# Car–Parrinello force bias and ionic mass renormalisation

**Conventions.** Hartree atomic units ($\hbar=m_e=1$) are used unless units are written. The electrons fill $n$ real, orthonormal, doubly occupied orbitals $\psi_i$, in a basis that does not move with the ions. The classical ions have Cartesian coordinates $R_a$ and masses $M_a$, and $\partial_a=\partial/\partial R_a$. The total energy $E[\psi,R]$ is unchanged by rotations among the occupied orbitals. It varies as $\delta E=4\sum_i\langle\delta\psi_i|H|\psi_i\rangle$, where $H$ is the real symmetric one-electron Hamiltonian. The Car–Parrinello Lagrangian is

$$L=K_e+K_{\rm ion}-E+\sum_{ij}\Lambda_{ij}\left(\langle\psi_i|\psi_j\rangle-\delta_{ij}\right),$$

$$K_e=\mu\sum_i\langle\dot\psi_i|\dot\psi_i\rangle,\qquad K_{\rm ion}=\tfrac12\sum_aM_a\dot R_a^2,$$

with symmetric multipliers $\Lambda_{ij}$. The fictitious kinetic energy $K_e$ carries no occupation number, and the fictitious mass $\mu$ has the atomic unit $\hbar^2/E_h$. The projector on the occupied space is $P=\sum_i|\psi_i\rangle\langle\psi_i|$, and $Q=1-P$.

## Problem 1. The orbital velocities

Find the equations of motion. Show that $\langle\psi_i|\dot\psi_j\rangle=0$ persists if it holds initially, as it does for orbitals started at rest. For such a run, express $K_e$ through $P$.

**Solution.** The Euler–Lagrange equations are

$$\mu\ddot\psi_i=-2H\psi_i+\sum_j\Lambda_{ij}\psi_j,\qquad M_a\ddot R_a=-\frac{\partial E}{\partial R_a}.\tag{1}$$

Because $H$ and $\Lambda$ are symmetric,

$$\frac{d}{dt}\left(\langle\psi_i|\dot\psi_j\rangle-\langle\dot\psi_i|\psi_j\rangle\right)=\langle\psi_i|\ddot\psi_j\rangle-\langle\ddot\psi_i|\psi_j\rangle=0.$$

The difference of the two overlaps is conserved, and their sum vanishes by orthonormality. Hence $\langle\psi_i|\dot\psi_j\rangle$ stays zero; this start is assumed from here on. Differentiating $\psi_i=P\psi_i$ then gives $\dot\psi_i=\dot P\psi_i$.

From $P^2=P$, any first derivative $P'$ obeys $P'=P'P+PP'$. It therefore maps occupied states to empty ones and empty states to occupied ones. For any real symmetric $B$ it follows that

$$\sum_i\langle P'\psi_i|B\psi_i\rangle=\operatorname{Tr}(PP'B)=\tfrac12\operatorname{Tr}(P'B).\tag{2}$$

With $P'=B=\dot P$ this gives $K_e=\tfrac12\mu\operatorname{Tr}\dot P^2$.

## Problem 2. The force bias

Let coordinates $q_k$ label the occupied space. Suppose $E(q,R)$ has a minimum $E_{\rm BO}(R)$ at $q^0(R)$, with a positive definite Hessian $A_{kl}$. Consider the slow motion, in which free orbital oscillations are unexcited and the lag $\delta q=q-q^0$ and its time derivatives are of order $\mu$. Find the difference $\Delta F_a$ between the force in (1) and the Born–Oppenheimer force $-\partial_aE_{\rm BO}$.

**Solution.** Differentiating the minimum condition $\partial E/\partial q_l=0$ with respect to $R_a$ gives

$$\frac{\partial^2E}{\partial R_a\partial q_l}=-\sum_k(\partial_aq^0_k)A_{kl}.$$

To first order in the lag, $\partial E/\partial q_k=\sum_lA_{kl}\,\delta q_l$, so

$$\Delta F_a=-\sum_l\frac{\partial^2E}{\partial R_a\partial q_l}\,\delta q_l=\sum_k(\partial_aq_k^0)\frac{\partial E}{\partial q_k}.$$

Up to a rotation that leaves $E$ unchanged, a step $dq_k$ changes $\psi_i$ by $(\partial P/\partial q_k)\psi_i\,dq_k$. This vector lies in the empty space, so the multipliers drop out when (1) is used for $H\psi_i$:

$$\frac{\partial E}{\partial q_k}=-2\mu\sum_i\left\langle\frac{\partial P}{\partial q_k}\psi_i\,\middle|\,\ddot\psi_i\right\rangle .$$

In $\ddot\psi_i=\ddot P\psi_i+\dot P^2\psi_i$ the second term lies in the occupied space and contributes nothing. Apply (2) with $B=\ddot P$. The result already carries a factor $\mu$, so $P$ may be replaced by the ground-state projector $P(R)$:

$$\Delta F_a=-\mu\operatorname{Tr}(\partial_aP\,\ddot P)+O(\mu^2).\tag{3}$$

The Hessian has cancelled. To this order the bias is fixed by $\mu$, the ground-state projector $P(R)$ and the ionic motion.

## Problem 3. The mass tensor and the phonon shift

Show that (3) amounts to an added ionic mass tensor, and find the resulting shift of a normal-mode frequency.

**Solution.** On the ground state $\dot P=\sum_a\partial_aP\,\dot R_a$, so $K_e=\tfrac12\sum_{ab}\Delta M_{ab}\dot R_a\dot R_b$. Using (2) and $(\partial_aP)\psi_i=Q\,\partial_a\psi_i$,

$$\Delta M_{ab}=\mu\operatorname{Tr}(\partial_aP\,\partial_bP)=2\mu\sum_i\langle\partial_a\psi_i|Q|\partial_b\psi_i\rangle.\tag{4}$$

The factor $Q$ may be dropped when the derivatives are taken with $\langle\psi_j|\partial_a\psi_i\rangle=0$. The Euler–Lagrange expression of this $K_e$ is

$$\frac{d}{dt}\frac{\partial K_e}{\partial\dot R_a}-\frac{\partial K_e}{\partial R_a}=\mu\frac{d}{dt}\operatorname{Tr}(\partial_aP\,\dot P)-\mu\operatorname{Tr}(\partial_a\dot P\,\dot P)=\mu\operatorname{Tr}(\partial_aP\,\ddot P),$$

which is $-\Delta F_a$. To order $\mu$ the ions therefore follow

$$L_{\rm eff}=\tfrac12\sum_{ab}\left(M_a\delta_{ab}+\Delta M_{ab}\right)\dot R_a\dot R_b-E_{\rm BO}(R).\tag{5}$$

The potential is unchanged, and with it the force-constant matrix $\Phi$ at a minimum. A mode with displacement vector $u$ has $\omega^2=u^T\Phi u/u^T(M+\Delta M)u$, where $M$ is the diagonal mass matrix. This quotient is stationary in $u$. For a mode that $\Delta M$ does not mix with a degenerate partner, the first-order shift is thus

$$\frac{\delta\omega}{\omega}=-\frac{u^T\Delta M\,u}{2\,u^TMu}.\tag{6}$$

For one species with a scalar added mass this is $\delta\omega/\omega=-\Delta M/(2M)$.

## Problem 4. Rigid spherical ions

Each ion carries closed shells of orbitals $\varphi_i(\mathbf r-\mathbf R)$ of fixed shape, which do not overlap those of other ions. Express $\Delta M$ through the electronic kinetic energy $E_{\rm kin}$ of the ion.

**Solution.** Without overlap, (4) has no terms between different ions. Spherical symmetry makes the block of each ion a constant scalar. Moving the ion along $x$ changes an orbital at the rate $-\partial_x\varphi_i$. Double occupation and spherical symmetry give

$$E_{\rm kin}=2\sum_i\tfrac12\langle\nabla\varphi_i|\nabla\varphi_i\rangle=3\sum_i\langle\partial_x\varphi_i|\partial_x\varphi_i\rangle.$$

Inserting $Q=1-\sum_j|\varphi_j\rangle\langle\varphi_j|$ in (4) yields

$$\Delta M=\tfrac23\mu E_{\rm kin}-2\mu\sum_{ij}\langle\varphi_j|\partial_x\varphi_i\rangle^2.\tag{7}$$

The gradient is odd under inversion. If all occupied orbitals have the same parity, the sum vanishes and $\Delta M=\tfrac23\mu E_{\rm kin}$. With both $s$ and $p$ shells occupied, $\tfrac23\mu E_{\rm kin}$ is an upper bound. Since $\Delta M$ is constant, the force bias on the ion is $\Delta\mathbf F=-\Delta M\,\ddot{\mathbf R}$.

## Problem 5. A solvable ion and the role of the gap

Independent electrons are bound to an ion at $X\hat{\mathbf x}$ by $H=-\tfrac12\nabla^2+\tfrac12E_g^2|\mathbf r-X\hat{\mathbf x}|^2$, whose level spacing $E_g$ is the gap. They fill the $s$ shell ($n=1$) or the $s$ and $p$ shells ($n=4$).

(a) Evaluate (7).

(b) Attach the ion, of mass $M$, to a spring $k$ and solve the linearised equations (1) without expanding in $\mu$.

**Solution.** (a) The orbitals are products of the oscillator functions $f_0=(E_g/\pi)^{1/4}e^{-E_gx^2/2}$ and $f_1=\sqrt{2E_g}\,xf_0$, for which

$$\langle f_0'|f_0'\rangle=\tfrac12E_g,\qquad\langle f_1'|f_1'\rangle=\tfrac32E_g,\qquad\langle f_0|f_1'\rangle^2=\tfrac12E_g.$$

For $n=1$, $E_{\rm kin}=\tfrac32E_g$ and $\Delta M=\mu E_g$. For $n=4$, $E_{\rm kin}=9E_g$, and the pair $s,p_x$ appears twice in the sum of (7):

$$\Delta M=6\mu E_g-2\mu E_g=4\mu E_g=\tfrac49\mu E_{\rm kin}.\tag{8}$$

(b) Write $\psi_i=\varphi_i+\sum_mc_{mi}\varphi_m$, with the $\varphi$ taken at $X=0$ and $m$ running over empty states. At zeroth order $\Lambda_{ij}=2\varepsilon_i\delta_{ij}$, where $\varepsilon_i$ are the levels. The elements $x_{mi}=\langle\varphi_m|x|\varphi_i\rangle$ connect levels one spacing apart, so the driven amplitudes and the ion obey

$$\mu\ddot c_{mi}=-2E_gc_{mi}+2E_g^2x_{mi}X,$$

$$M\ddot X=-kX-2nE_g^2X+4E_g^2\sum_{mi}x_{mi}c_{mi}.$$

The free orbital frequency is $\omega_e=\sqrt{2E_g/\mu}$. At frequency $\omega$ the amplitudes are $c_{mi}=E_gx_{mi}X/(1-\omega^2/\omega_e^2)$. The Thomas–Reiche–Kuhn sum rule for this local potential gives $\sum_{mi}x_{mi}^2=n/(2E_g)$, and the ionic equation becomes

$$k=\omega^2\left[M+\frac{n\mu E_g}{1-\omega^2/\omega_e^2}\right].\tag{9}$$

For $\omega\ll\omega_e$ the added mass is $n\mu E_g$, which confirms both results of (a). The denominator contributes at order $\mu^2$, because $\omega^2/\omega_e^2=\mu\omega^2/(2E_g)$. The leading frequency shift, $-n\mu E_g/(2M)$, is linear in $\mu$ however large the gap.

## Problem 6. The temperature

The slow motion (5) of $N$ ions is in canonical equilibrium at temperature $T$, with no constraint on the total momentum. A reading is formed with the bare masses, $T_{\rm read}=2\langle K_{\rm ion}\rangle/(3Nk_B)$. Relate it to $T$.

**Solution.** The kinetic energy in (5) is a quadratic form in $3N$ velocities, so equipartition gives $\langle K_{\rm ion}+K_e\rangle=\tfrac32Nk_BT$. Therefore

$$T=T_{\rm read}\left(1+\frac{\langle K_e\rangle}{\langle K_{\rm ion}\rangle}\right).$$

For rigid ions, ion $I$ has $(M_I+\Delta M_I)\langle v_I^2\rangle=3k_BT$. Hence

$$\frac{T_{\rm read}}{T}=\frac1N\sum_I\frac{M_I}{M_I+\Delta M_I},\qquad T-T_{\rm read}=\frac{T_{\rm read}}{N}\sum_I\frac{\Delta M_I}{M_I}+O(\mu^2).\tag{10}$$

Constant masses factor out of the distribution of positions, which is proportional to $e^{-E_{\rm BO}/k_BT}$. The sampled structures thus belong to $T$, which exceeds the reading.

## Problem 7. The chloride ion in molten NaCl

A run on molten NaCl uses $\mu$ = 500 a.u. and holds $T_{\rm read}$ at 1200 K. The masses are $M_{\rm Na}$ = 22.99 amu and $M_{\rm Cl}$ = 35.45 amu. As an assumed model, the ions are rigid and do not overlap, and Na⁺ carries no orbitals. Cl⁻ carries the $s$ and $p$ shells of Problem 5, with an assumed width $b=\hbar/\sqrt{m_eE_g}$ of 0.7 Å.

(a) Find the added mass of Cl⁻.

(b) Test the condition $\omega\ll\omega_e$ on the zone-centre transverse optical mode of crystalline NaCl, and find the shift of that mode. Take the compiled wavenumber of 172.453 cm⁻¹ (arXiv:2311.05107) as its Born–Oppenheimer value.

(c) Find the temperature of the melt.

**Solution.** (a) The model ion has $E_g=\hbar^2/(m_eb^2)$ = 15.6 eV and $E_{\rm kin}=9E_g$ = 5.14 $E_h$. With units restored, (8) reads

$$\Delta M=\frac49\,\frac{m_e}{\hbar^2}\,\mu E_{\rm kin}=\frac{4\mu}{b^2}.$$

This is 0.627 amu, or 1.77 % of the chlorine mass.

(b) The orbital frequency corresponds to $\hbar\omega_e$ = 1.30 eV, so $\omega^2/\omega_e^2$ = 2.7 × 10⁻⁴ and the condition is met. In this mode the centre of mass is at rest, so $u_{\rm Cl}:u_{\rm Na}=M_{\rm Na}:(-M_{\rm Cl})$. Equation (6) gives

$$\frac{\delta\omega}{\omega}=-\frac{\Delta M}{2M_{\rm Cl}}\,\frac{M_{\rm Na}}{M_{\rm Na}+M_{\rm Cl}}.$$

The model lowers the mode by 0.35 %, or 0.60 cm⁻¹.

(c) Half of the ions are chloride ions, so to first order in $\mu$ equation (10) becomes

$$T-T_{\rm read}=T_{\rm read}\,\frac{\Delta M}{2M_{\rm Cl}}.$$

The correction is 11 K. The upper bound $\tfrac23\mu E_{\rm kin}$, which omits the $s$–$p$ term of (7), would give 16 K.

The width $b$ is an assumption of the model, so the figure shows the first-order correction against it at $T_{\rm read}$ = 1200 K, for $\mu$ = 500 a.u. with its upper bound and for half and twice that $\mu$. Every curve scales as $\mu/b^2$. At fixed $\mu$ a more compact ion, although it has the larger gap, therefore makes the reading fall further below $T$.

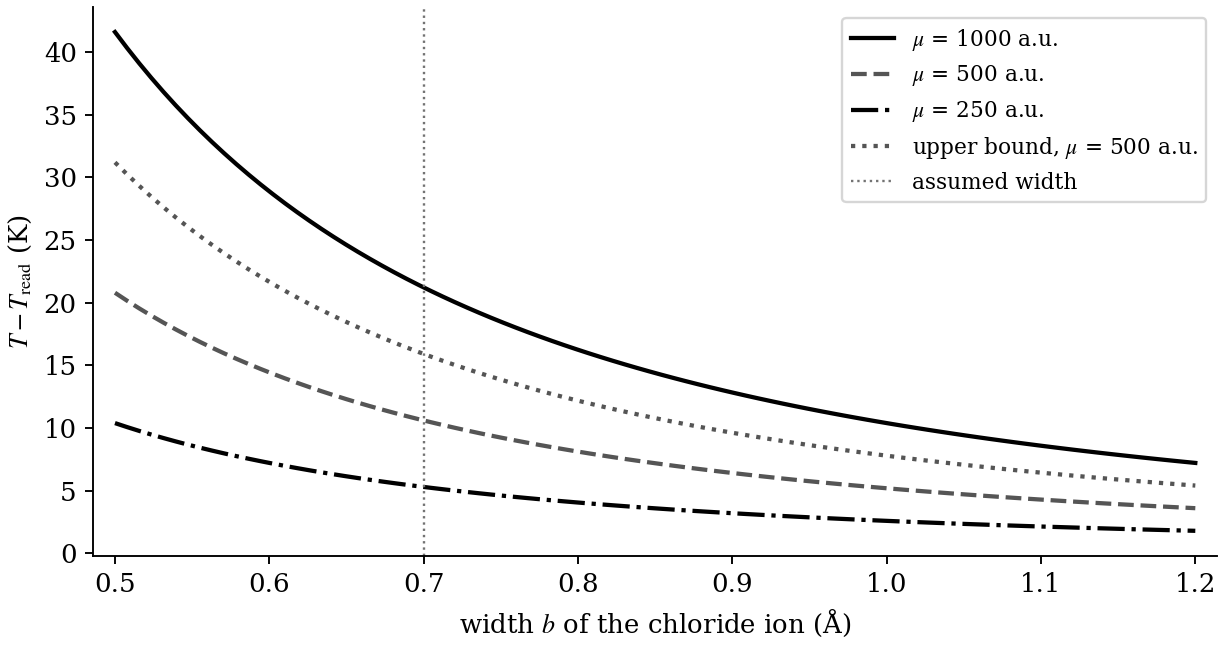

Read separately with bare masses, the sodium ions show $T$ itself, while the chloride ions show $T(1-\Delta M/M_{\rm Cl})$, which to first order is 1189 K. The kinetic energy missing from the chloride reading resides in the orbitals: $\langle K_e\rangle$ per Cl⁻ is $\tfrac32k_BT_{\rm read}\,\Delta M/M_{\rm Cl}$ = 2.7 meV to the same order. The model melt that reads 1200 K therefore samples the Born–Oppenheimer surface at **$T$ = 1211 K**.